# Coplanar waveguide impedance: limits and scaling

**Model.** A centre strip of width $s$ lies between gaps $w$ and infinitely wide grounds. The niobium is a perfectly conducting sheet of zero thickness, with air above and a lossless, nonmagnetic sapphire half-space below. Fields are quasi-static. The sapphire $c$ axis is normal to the surface, with relative permittivity $\epsilon_c$ along it and $\epsilon_a$ in the plane.

## Dimensional analysis

A product of powers of $\mu_0$, $\epsilon_0$ and a length has the unit ohm if it is $\eta_0=\sqrt{\mu_0/\epsilon_0}$, with the length to power zero. Hence $Z_0=\eta_0 F(s/w,\epsilon_c,\epsilon_a)$: scaling $s$ and $w$ together leaves $Z_0$ unchanged.

## Impedance

In the substrate, $\epsilon_a\phi_{xx}+\epsilon_c\phi_{yy}=0$. The depth $Y=y\sqrt{\epsilon_a/\epsilon_c}$ turns this into Laplace's equation, and the normal flux becomes $\epsilon_c\phi_y=\epsilon_r\phi_Y$ with the averaged permittivity $\epsilon_r=\sqrt{\epsilon_c\epsilon_a}$.

Let $k=s/(s+2w)$, $k'=\sqrt{1-k^2}$ and
$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}}.$$
No normal flux crosses the gaps, so a Schwarz–Christoffel map takes each half-space to a rectangle with plates of width $2K(k)$ at distance $K(k')$. Adding both halves gives, per length,
$$C=4\epsilon_0\epsilon_{\rm eff}\frac{K(k)}{K(k')},\qquad \epsilon_{\rm eff}=\frac{1+\epsilon_r}{2}.$$
With $C_{\rm air}$ the value at $\epsilon_{\rm eff}=1$, the inductance per length obeys $LC_{\rm air}=\mu_0\epsilon_0$, so
$$Z_0=\sqrt{\frac LC}=\frac{\eta_0}{4\sqrt{\epsilon_{\rm eff}}}\,\frac{K(k')}{K(k)}.$$

## Geometry limits

Put $u=\tan\theta$ in $K(k')$ and use the symmetry $u\to1/(ku)$:
$$K(k')=2\int_0^{1/\sqrt k}\frac{du}{\sqrt{(1+u^2)(1+k^2u^2)}}\to\ln\frac4k\quad(k\to0).$$
With $m=k^2$, Legendre's relation gives
$$\frac{d}{dm}\frac{K(k')}{K(k)}=-\frac{\pi}{4m(1-m)K(k)^2}=-\frac{1}{\pi m}\left(1+\frac m2+O(m^2)\right).$$
Integrating, with the constant fixed by the limit above,
$$\frac{K(k')}{K(k)}=\frac2\pi\left[\ln\frac4k-\frac{k^2}{4}+O(k^4)\right].$$
Exchanging $k$ and $k'$ inverts the ratio and gives the opposite limit. With $r=s/w$:

- **Narrow strip, $r\to0$:** $\dfrac{K(k')}{K(k)}=\dfrac2\pi\left[\ln\dfrac8r+\dfrac r2+O(r^2)\right]$
- **Narrow gaps, $r\to\infty$:** $\dfrac{K(k')}{K(k)}=\dfrac{\pi}{\ln(4r)+1/r+O(r^{-2})}$

The crossover $k=k'$ lies at $r=2(1+\sqrt2)$, which is 4.83; the ratio there is 1. At this point the narrow-strip form in $k$, cut after $k^2/4$, is 2.4 % too high.

## Permittivity limits

For $\epsilon_r\ge1$:

- **Weak dielectric, $\epsilon_r\to1$:** $\epsilon_{\rm eff}^{-1/2}=1-(\epsilon_r-1)/4+\dots$
- **Strong dielectric, $\epsilon_r\to\infty$:** $\epsilon_{\rm eff}^{-1/2}=\sqrt{2/\epsilon_r}\,\bigl(1-1/(2\epsilon_r)+\dots\bigr)$

The leading terms meet at $\epsilon_r=2$.

## Numbers

Take $\epsilon_c$ as 11.614 (compiled value, Stokey 2021, temperature not stated) and an assumed $\epsilon_a$ of 9.5. Then $\epsilon_r$ is 10.5 and $\epsilon_{\rm eff}$ is 5.75. The impedances are those of this model. The last two columns use the truncated forms in $k$ and $k'$.

| $s$ (µm) | $w$ (µm) | $Z_0$ (Ω) | narrow strip (Ω) | narrow gaps (Ω) |
|---|---|---|---|---|
| 1 | 20 | 127.5 | 127.5 | 54.27 |
| 10 | 5 | 50.24 | 50.42 | 45.94 |
| 50 | 1 | 23.20 | 29.86 | 23.19 |

The narrow-strip form is the closer one in the first two rows, the narrow-gap form in the third. For a strip of 10 µm the crossover gap is 2.07 µm, with an impedance of 39.3 Ω.

The plot below shows $Z_0$ and both truncated forms against $s/w$, with $\epsilon_c$ fixed at 11.614 and $\epsilon_a$ at 9.5; the vertical line marks the crossover $k=k'$. Each form follows the full result on its own side of the crossover. Well beyond it, the narrow-strip form lies too high and the narrow-gap form too low.

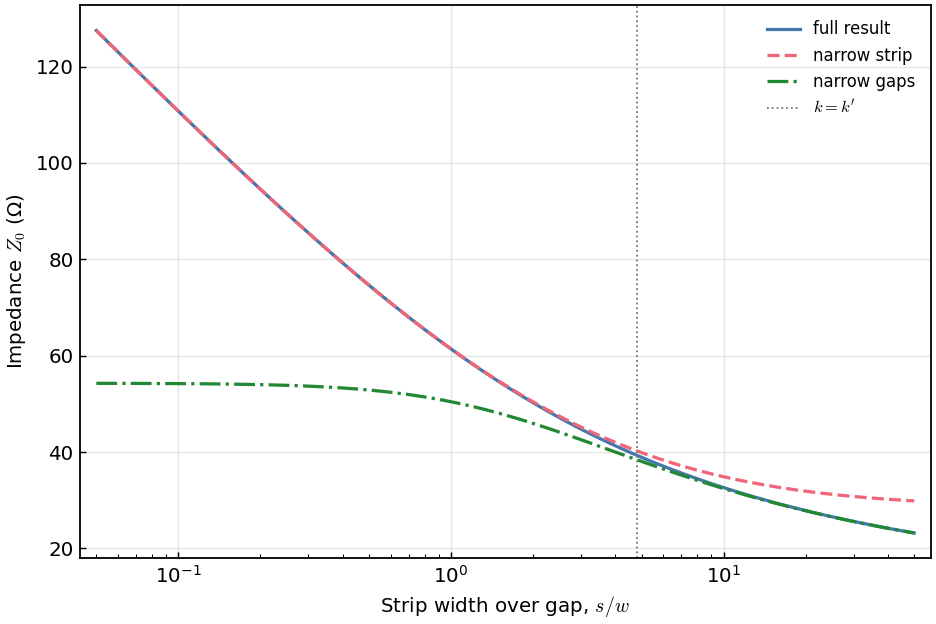

The assumed $\epsilon_a$ enters through
$$\frac{\partial\ln Z_0}{\partial\ln\epsilon_a}=-\frac{\epsilon_r}{4(1+\epsilon_r)},$$
which is −0.228 here.